# Choosing an ion for an axial magnetic ground state

Suppose a complex must have $|M|=J$ lowest, at least 5 meV below the next level, with the largest possible moment along $z$. The ligands are modelled as two charged rings at $\theta_0=35^\circ$ and $R=5\,a_0$.

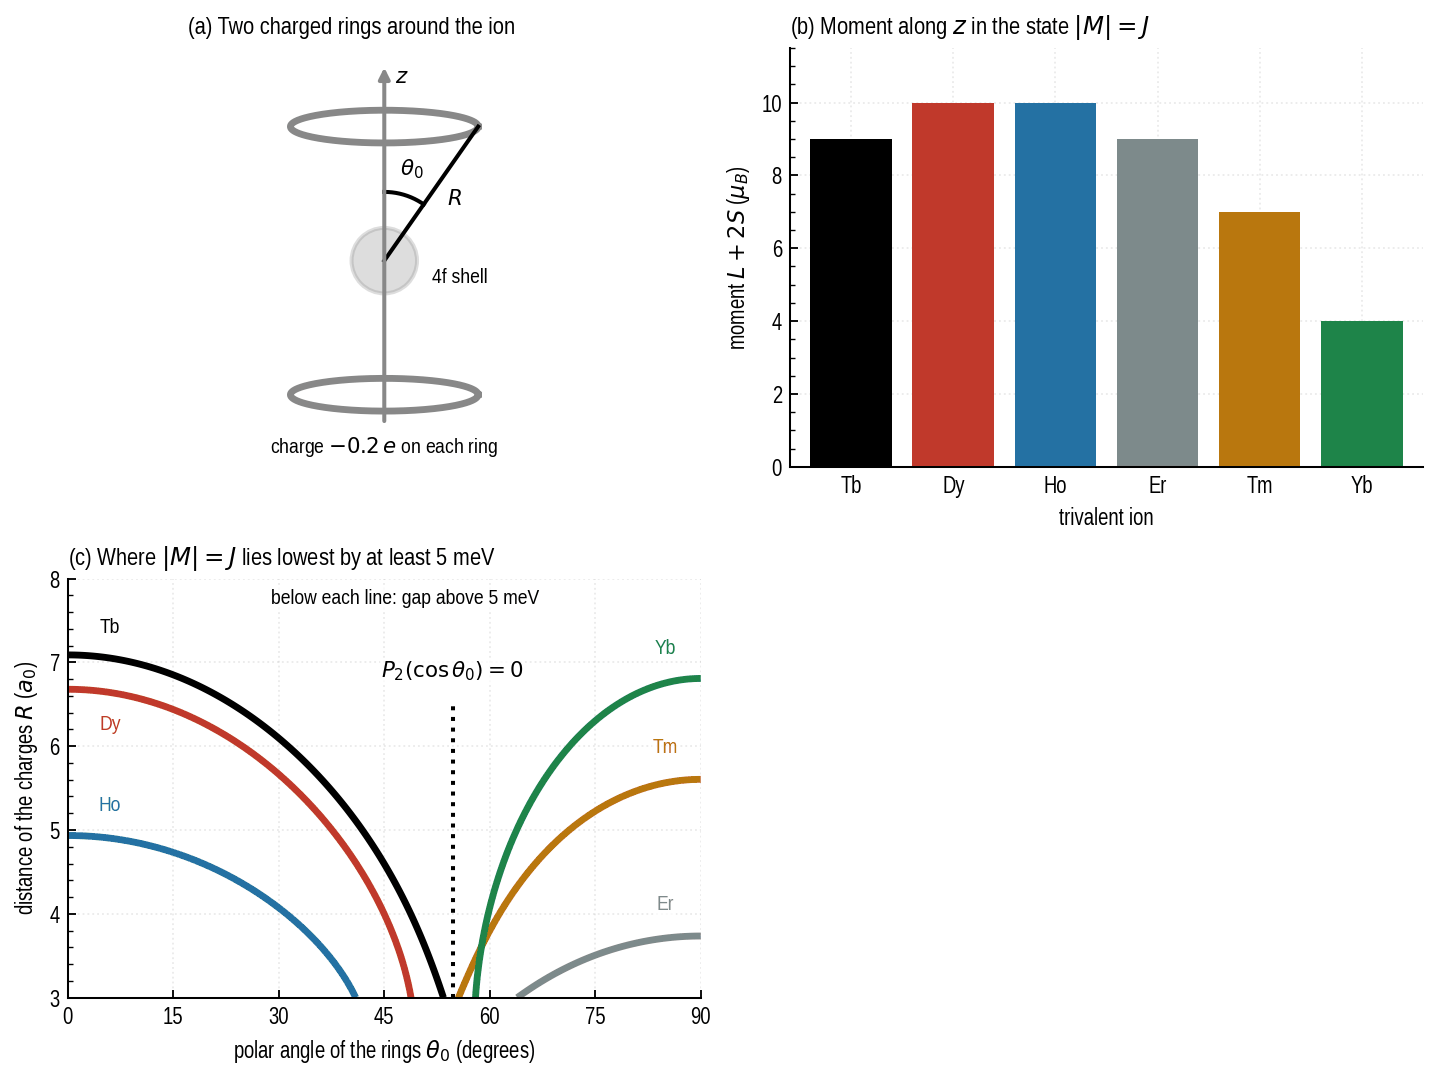

Mark this geometry in (c). Only the ions whose curves pass above the point qualify, and (b) then decides between them in favour of Dy. Ho has the same moment, but its curve lies below that of Dy throughout, so it never widens the choice.

The price is tolerance. At $35^\circ$ the Dy curve stands near $5.25\,a_0$. The rank-2 field dominates here, so the gap scales nearly as $R^{-3}$ and the design has about $5\,(5.25/5)^3\approx5.8$ meV. If $R$ may grow by $0.4\,a_0$, Dy fails; follow the vertical at $35^\circ$ upward to find the ion that still holds, at a cost of $1\,\mu_B$.

For rings near the equator, choose from the right-hand family. There every gain in moment demands a shorter $R$.

These boundaries come from a first-order crystal-field model of single Hund multiplets, with a 4f shell radius of $1\,a_0$. Recalculate them for real ligand charges and 4f radii before fixing a distance.